# How wide is the blurred Fermi edge?

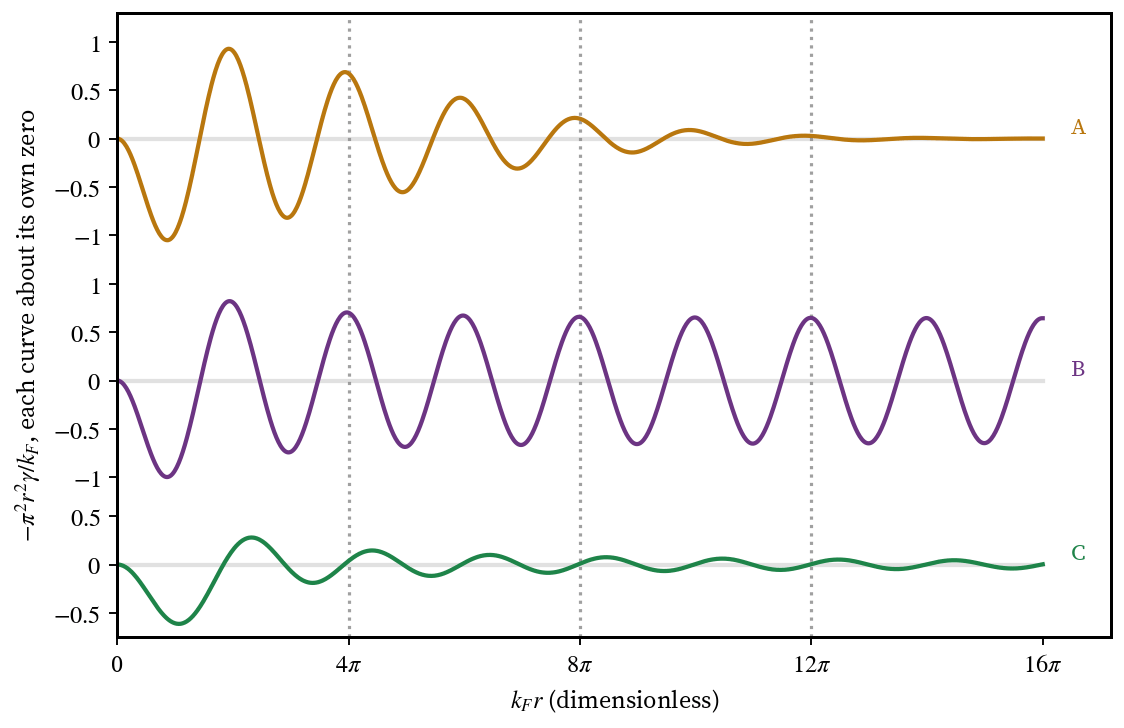

**Nayeli:** Curve A is the one-body density matrix $\gamma(r)$ of a model electron gas, with its Fermi step at $k_F$ blurred by a symmetric kernel of unit area. The oscillation dies exponentially with distance $r$, so I say the kernel is Lorentzian.

**Tevita:** I say Gaussian, $\propto e^{-s^2/\sigma^2}$, with $s$ the wavenumber offset.

**Nayeli:** Both would give a shrinking wave.

**Tevita:** Use the dotted lines. Blurring multiplies the sharp step's transform by $G(r)$, the kernel's own transform, so

$$-\frac{\pi^2r^2\gamma}{k_F}=\frac{r}{k_F}\frac{d}{dr}\left[\frac{\sin(k_Fr)}{r}\,G(r)\right].$$

On those lines the sine is zero and the cosine is one. The height of A there is $G$ itself.

**Nayeli:** Then doubling $r$ should square $G$ if I'm right.

**Tevita:** And raise it to the fourth power if I am, since $G=e^{-\sigma^2r^2/4}$. Read A at $4\pi$, then at $8\pi$.

**Nayeli:** The square is more than twice too high. The fourth power lands on the curve. Gaussian, then, of the two. And the width?

**Tevita:** At $8\pi$ the height is about 0.2, so

$$\frac{\sigma}{k_F}\approx\frac{2\sqrt{\ln 5}}{8\pi}\approx0.10.$$